# Adatom clearing time in pulsed metal-organic epitaxy

## Problem

A short pulse of a metal precursor leaves a uniform density of metal adatoms on a terrace bounded by two steps.

(a) Find the fraction $f(t)$ of these adatoms that is still free at time $t$.

(b) Find the mean lifetime of a free adatom.

(c) Find the clearing time $t_c$ at which $f$ has fallen to a prescribed value $\varepsilon$.

(d) Find how a finite pulse length changes the waiting time.

(e) Evaluate the results for a model of indium pulses on InAs(001) at 400 °C.

## Premises and conventions

The results hold under the following premises.

1. **Geometry.** The terrace occupies $0<x<L$ between two straight, parallel, stationary steps. The density $n(x,t)$ of free adatoms, a number per unit area, does not vary along the steps.
2. **Motion.** Adatoms hop independently between rows of sites that run parallel to the steps at a spacing $a$. The hop rate toward each of the two neighbouring rows is $\Gamma=\nu\exp(-E_d/k_BT)$, with attempt frequency $\nu$, barrier $E_d$, Boltzmann constant $k_B$ and constant temperature $T$. We take $a\ll L$ and treat $n$ as a continuous field, keeping the leading order in $a$.
3. **Absorbing steps.** An adatom that reaches a step is incorporated and does not return, so $n(0,t)=n(L,t)=0$.
4. **No other loss.** There is no nucleation of islands, no desorption and no trapping or reaction on the terrace.
5. **Pulse.** The terrace is empty before the pulse. The pulse deposits a uniform density $n_0$ instantaneously at $t=0$, and no metal arrives afterwards. Part (d) replaces the instantaneous pulse by one of finite length.

The free-adatom fraction is the number of adatoms on the terrace divided by the number deposited:

$$f(t)=\frac{1}{n_0L}\int_0^L n(x,t)\,dx. \tag{1}$$

## (a) The free-adatom fraction

**Step 1. The diffusion equation.** A row of sites holds $na$ adatoms per unit length. Across a line at $x$, midway between two rows, the net number passing in the $+x$ direction per unit length and time is the difference of the two opposing hop currents:

$$J=\Gamma a\left[n\!\left(x-\tfrac a2\right)-n\!\left(x+\tfrac a2\right)\right].$$

Expansion to leading order in $a$ gives Fick's law,

$$J=-D\frac{\partial n}{\partial x},\qquad D=\Gamma a^2=\nu a^2e^{-E_d/k_BT}. \tag{2}$$

Here $D$ is the diffusion coefficient perpendicular to the steps. Hops parallel to the steps leave $n$ unchanged, by premise 1. Premises 4 and 5 exclude sources and sinks on the terrace for $t>0$, so conservation of adatoms reads $\partial n/\partial t=-\partial J/\partial x$. The problem to be solved is therefore

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2},\qquad n(0,t)=n(L,t)=0,\qquad n(x,0)=n_0. \tag{3}$$

**Step 2. Separation of variables.** Insert a product $X(x)\,\phi(t)$ and divide by $DX\phi$. One side then depends on $t$ and the other on $x$, so both equal a constant, written $-k^2$:

$$X''=-k^2X,\qquad \frac{d\phi}{dt}=-Dk^2\phi.$$

Multiply the first equation by $X$ and integrate by parts. The boundary term vanishes because $X(0)=X(L)=0$, which leaves

$$k^2\int_0^L X^2\,dx=\int_0^L (X')^2\,dx.$$

A nonzero $X$ that vanishes at the ends is not constant, so $k^2>0$ and $X$ is a combination of $\sin kx$ and $\cos kx$. The condition at $x=0$ removes the cosine. The condition at $x=L$ requires $k=m\pi/L$ with $m=1,2,3,\dots$ Mode $m$ thus decays as $\exp(-m^2t/\tau)$, where

$$\tau=\frac{L^2}{\pi^2D} \tag{4}$$

is the decay time of the slowest mode. Because the diffusion equation and its boundary conditions are linear and homogeneous, the modes may be superposed:

$$n(x,t)=\sum_{m=1}^\infty b_m\sin\frac{m\pi x}{L}\;e^{-m^2t/\tau}.$$

**Step 3. The initial condition.** By Fourier's theorem the sines form a complete set for square-integrable functions on $0<x<L$. They obey

$$\int_0^L\sin\frac{m\pi x}{L}\,\sin\frac{m'\pi x}{L}\,dx=\frac L2\,\delta_{mm'}.$$

Set $t=0$, multiply the series by one sine and integrate over the terrace:

$$b_m=\frac2L\int_0^L n_0\sin\frac{m\pi x}{L}\,dx=\frac{2n_0}{m\pi}\left[1-(-1)^m\right].$$

The coefficient is $4n_0/(m\pi)$ for odd $m$ and zero for even $m$. Hence

$$n(x,t)=\frac{4n_0}{\pi}\sum_{m\ \mathrm{odd}}\frac1m\,\sin\frac{m\pi x}{L}\;e^{-m^2t/\tau}. \tag{5}$$

For $t\ge t_0$, with any $t_0>0$, the exponential factors make this series and its differentiated series converge uniformly. It may therefore be differentiated and integrated term by term. As $t\to0$ it tends to $n_0$ in the mean square, by Parseval's theorem.

**Step 4. Uniqueness.** Let $w$ be the difference of two solutions of (3). It vanishes at both steps and starts from zero. Integration by parts gives

$$\frac{d}{dt}\int_0^L w^2\,dx=-2D\int_0^L\left(\frac{\partial w}{\partial x}\right)^2dx\le0.$$

A non-negative quantity that starts at zero and cannot increase stays zero. Thus $w=0$, and (5) is the solution.

**Step 5. Integration over the terrace.** For odd $m$,

$$\int_0^L\sin\frac{m\pi x}{L}\,dx=\frac{2L}{m\pi}.$$

Inserting (5) into (1) gives each term the weight $(4/m\pi)(2/m\pi)$, so that

$$\boxed{\,f(t)=\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}}\frac{1}{m^2}\exp\!\left(-\frac{m^2\pi^2Dt}{L^2}\right).\,} \tag{6}$$

The dose $n_0$ has cancelled, and $f$ is a function of the single variable $Dt/L^2$.

**Step 6. Two checks.** Removing the even terms from Euler's sum $\sum m^{-2}=\pi^2/6$ gives

$$\sum_{m\ \mathrm{odd}}\frac1{m^2}=\left(1-\frac14\right)\frac{\pi^2}{6}=\frac{\pi^2}{8}, \tag{7}$$

so $f(0)=1$, as required. Next, the current from the terrace into the step at $x=0$ is, per unit length,

$$j=D\left.\frac{\partial n}{\partial x}\right|_{x=0}=\frac{4Dn_0}{L}\sum_{m\ \mathrm{odd}}e^{-m^2t/\tau}.$$

The profile (5) is symmetric about $x=L/2$, so the other step receives the same current. Differentiating (6) gives

$$-n_0L\,\frac{df}{dt}=\frac{8Dn_0}{L}\sum_{m\ \mathrm{odd}}e^{-m^2t/\tau}=2j.$$

The loss from the terrace equals the gain of the two steps.

## (b) The mean lifetime

The fraction of the dose captured between $t$ and $t+dt$ is $-(df/dt)\,dt$. Integrate by parts, noting that $tf$ vanishes at both limits, and then integrate the positive terms of (6) one by one:

$$\bar t=-\int_0^\infty t\,\frac{df}{dt}\,dt=\int_0^\infty f\,dt=\frac{8\tau}{\pi^2}\sum_{m\ \mathrm{odd}}\frac1{m^4}.$$

Euler's sum $\sum m^{-4}=\pi^4/90$, with its even terms removed, gives $(15/16)\,\pi^4/90=\pi^4/96$. Therefore

$$\bar t=\frac{\pi^2}{12}\,\tau=\frac{L^2}{12D}. \tag{8}$$

This can be confirmed without the series. Integrating (3) over all time shows that $u(x)=\int_0^\infty n\,dt$ obeys $Du''=-n_0$, with $u=0$ at both steps. The solution is $u=n_0\,x(L-x)/(2D)$. Its average over the terrace, divided by $n_0$, is again $L^2/(12D)$.

## (c) The clearing time

**Step 1. Definition.** Every term of (6) is positive and strictly decreasing. The series converges uniformly for $t\ge0$ by comparison with (7), so $f$ falls continuously from 1 toward 0. For each $\varepsilon$ between 0 and 1, the equation

$$f(t_c)=\varepsilon$$

therefore has one root, which defines the clearing time.

**Step 2. Separation of the slowest mode.** Factor out the first term of (6):

$$f(t)=\frac{8}{\pi^2}\,e^{-t/\tau}\,[1+r(t)],\qquad r(t)=\sum_{m=3,5,\dots}\frac{e^{-(m^2-1)t/\tau}}{m^2}. \tag{9}$$

In the remainder $m^2-1\ge8$, and by (7) the coefficients $1/m^2$ add up to $\pi^2/8-1$. For $t\ge0$ it follows that

$$0<r(t)\le\left(\frac{\pi^2}{8}-1\right)e^{-8t/\tau}. \tag{10}$$

**Step 3. Solution for the time.** Take $\varepsilon<8/\pi^2$. Setting (9) equal to $\varepsilon$ and taking logarithms gives

$$t_c=t_1+\tau\ln[1+r(t_c)],$$

where the positive time

$$\boxed{\,t_1=\frac{L^2}{\pi^2D}\,\ln\frac{8}{\pi^2\varepsilon}\,} \tag{11}$$

is the clearing time given by the slowest mode alone.

**Step 4. The error of this formula.** Since $r>0$, we have $t_c>t_1$. Consequently

$$e^{-8t_c/\tau}<e^{-8t_1/\tau}=\left(\frac{\pi^2\varepsilon}{8}\right)^8.$$

Combining this with (10) and the inequality $\ln(1+r)<r$ gives

$$0<\frac{t_c-t_1}{\tau}<\delta,\qquad \delta=\left(\frac{\pi^2}{8}-1\right)\left(\frac{\pi^2\varepsilon}{8}\right)^8. \tag{12}$$

The bound on the error of (11) thus falls as the eighth power of $\varepsilon$.

**Step 5. Consequences.** Because $f$ depends on $Dt/L^2$, the clearing time at fixed $\varepsilon$ is proportional to $L^2/D$, and doubling the terrace width quadruples it. For temperature-independent $\nu$, $a$ and $E_d$, equation (2) makes it proportional to $\exp(E_d/k_BT)$. By (11), each tenfold reduction of $\varepsilon$ adds $\tau\ln10$ to $t_1$.

## (d) A pulse of finite length

Let the same dose arrive uniformly, at the constant rate $n_0/t_p$, during $-t_p<t<0$, so that $t$ is counted from the end of the pulse. The portion deposited in an interval $dt'$ at time $-t'$ is the fraction $dt'/t_p$ of the dose, and at time $t$ it has the age $t+t'$. The equation is linear, so the portions evolve independently and add. For $t\ge0$ the free fraction is

$$f_p(t)=\frac1{t_p}\int_0^{t_p}f(t+t')\,dt'. \tag{13}$$

Integrating (6) term by term, with $p=t_p/\tau$, gives

$$f_p(t)=\frac8{\pi^2}\sum_{m\ \mathrm{odd}}\frac{g(m^2p)}{m^2}\,e^{-m^2t/\tau},\qquad g(z)=\int_0^1e^{-zv}\,dv=\frac{1-e^{-z}}{z}. \tag{14}$$

Suppose $f_p(0)>\varepsilon$, and define the waiting time $t_w$ by $f_p(t_w)=\varepsilon$. Equation (13) averages a decreasing function, so $f(t+t_p)<f_p(t)<f(t)$. At $t=t_w$ the middle member equals $f(t_c)$, and hence

$$t_c-t_p<t_w<t_c. \tag{15}$$

This gives the meaning of a short pulse: treating the pulse as instantaneous overestimates the waiting time by less than $t_p$, which is a small part of $t_c$ when $t_p\ll t_c$.

The slowest mode of (14) alone reaches $\varepsilon$ at

$$t_{w1}=\tau\ln\frac{8\,g(p)}{\pi^2\varepsilon}=t_1+\tau\ln g(p). \tag{16}$$

The integral form of $g$ shows that it is positive and decreasing, so $g(m^2p)/g(p)\le1$. The remainder of (14), relative to its first term, therefore obeys the bound (10) as well. For $t_{w1}>0$ the argument of part (c) then gives

$$0<\frac{t_w-t_{w1}}{\tau}<\delta_p,\qquad \delta_p=\left(\frac{\pi^2}{8}-1\right)e^{-8t_{w1}/\tau}. \tag{17}$$

For small $p$, $\ln g(p)=-p/2+p^2/24-\dots$, so $t_{w1}=t_1-t_p/2$ to first order in $p$. To this order the time (11) is to be counted from the middle of the pulse.

## (e) Numerical illustration

Consider a model terrace representing InAs(001) under indium pulses at 400 °C, that is, $T=$ 673.15 K, and let premises 1 to 5 hold. The following parameters are assumed, so the results are those of the model and are not measured properties of InAs:

- row spacing $a=$ 0.4 nm;
- attempt frequency $\nu=$ 1 × 10¹³ s⁻¹;
- hop barrier $E_d=$ 1.0 eV;
- terrace width $L=$ 200 nm.

The prescribed residual fraction is $\varepsilon=$ 0.01.

**Diffusion coefficient.** The thermal energy is $k_BT=$ 58.0 meV, so $E_d/k_BT=$ 17.24. The hop rate is $\Gamma=$ 3.26 × 10⁵ s⁻¹, and (2) gives $D=$ 5.22 × 10⁻¹⁰ cm²/s.

**Time scales.** From (4), $\tau=$ 77.7 ms. From (8), the mean lifetime is $\bar t=$ 63.9 ms.

**Decay.** The table compares (6), summed through $m=41$, with its first term.

| $t/\tau$ | $t$ (ms) | $f$ from (6) | first term of (6) |
|---|---|---|---|
| 1/10 | 7.77 | 0.7728 | 0.7334 |
| 1/2 | 38.9 | 0.4926 | 0.4916 |
| 1 | 77.7 | 0.2982 | 0.2982 |
| 2 | 155 | 0.1097 | 0.1097 |
| 4 | 311 | 0.0148 | 0.0148 |

**Clearing time.** The logarithm in (11) is 4.395, which gives $t_1=$ 342 ms. The bound (12) is $\delta=$ 1.3 × 10⁻¹⁶, so $t_c$ and $t_1$ agree to the figures quoted. A further tenfold reduction of the residual fraction takes another 179 ms.

**Finite pulse.** For a pulse of length $t_p=$ 20 ms, $p=$ 0.257 and $g(p)=$ 0.882. Equation (16) gives $t_{w1}=$ 332 ms, and the bound (17) is $\delta_p=$ 3.4 × 10⁻¹⁶, so $t_w$ has the same value to the figures quoted. It lies inside the interval (15), which runs from 322 ms to 342 ms.

The full series (6) is compared in the figure with its slowest mode and with the fraction (14) left by a pulse of length $t_p=$ 20 ms, on a logarithmic scale, for $L=$ 200 nm at 400 °C. The higher modes matter only at early times: from about $\tau/2=$ 38.9 ms onward, $f$ follows the straight line of the slowest mode. The finite pulse gives a parallel line, lower by the factor $g(p)$, which reaches $\varepsilon$ earlier by 9.8 ms, about half the pulse length.

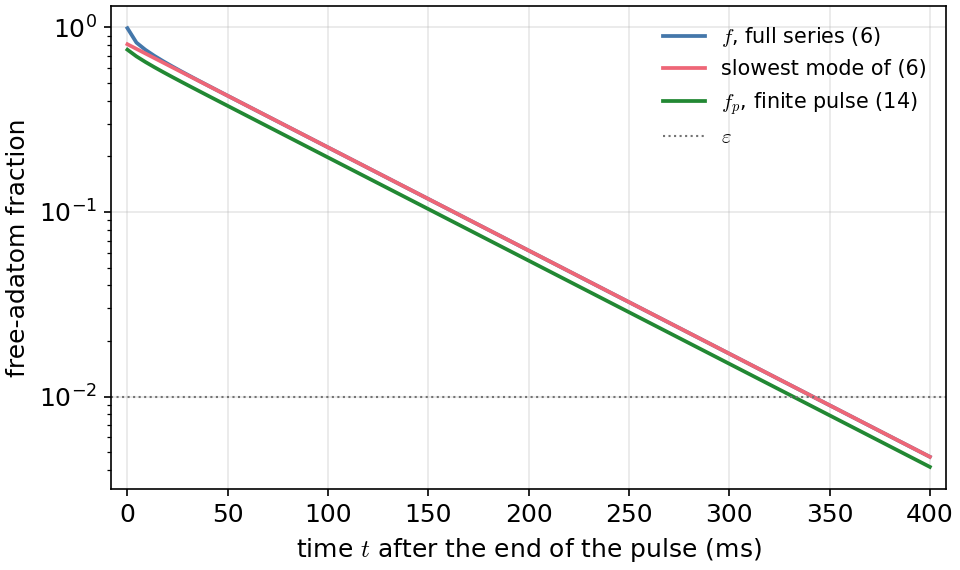

**Answer.** On the model terrace the free-adatom fraction falls to 0.01 at **342 ms** after an instantaneous pulse, or at **332 ms** after the end of a pulse lasting 20 ms.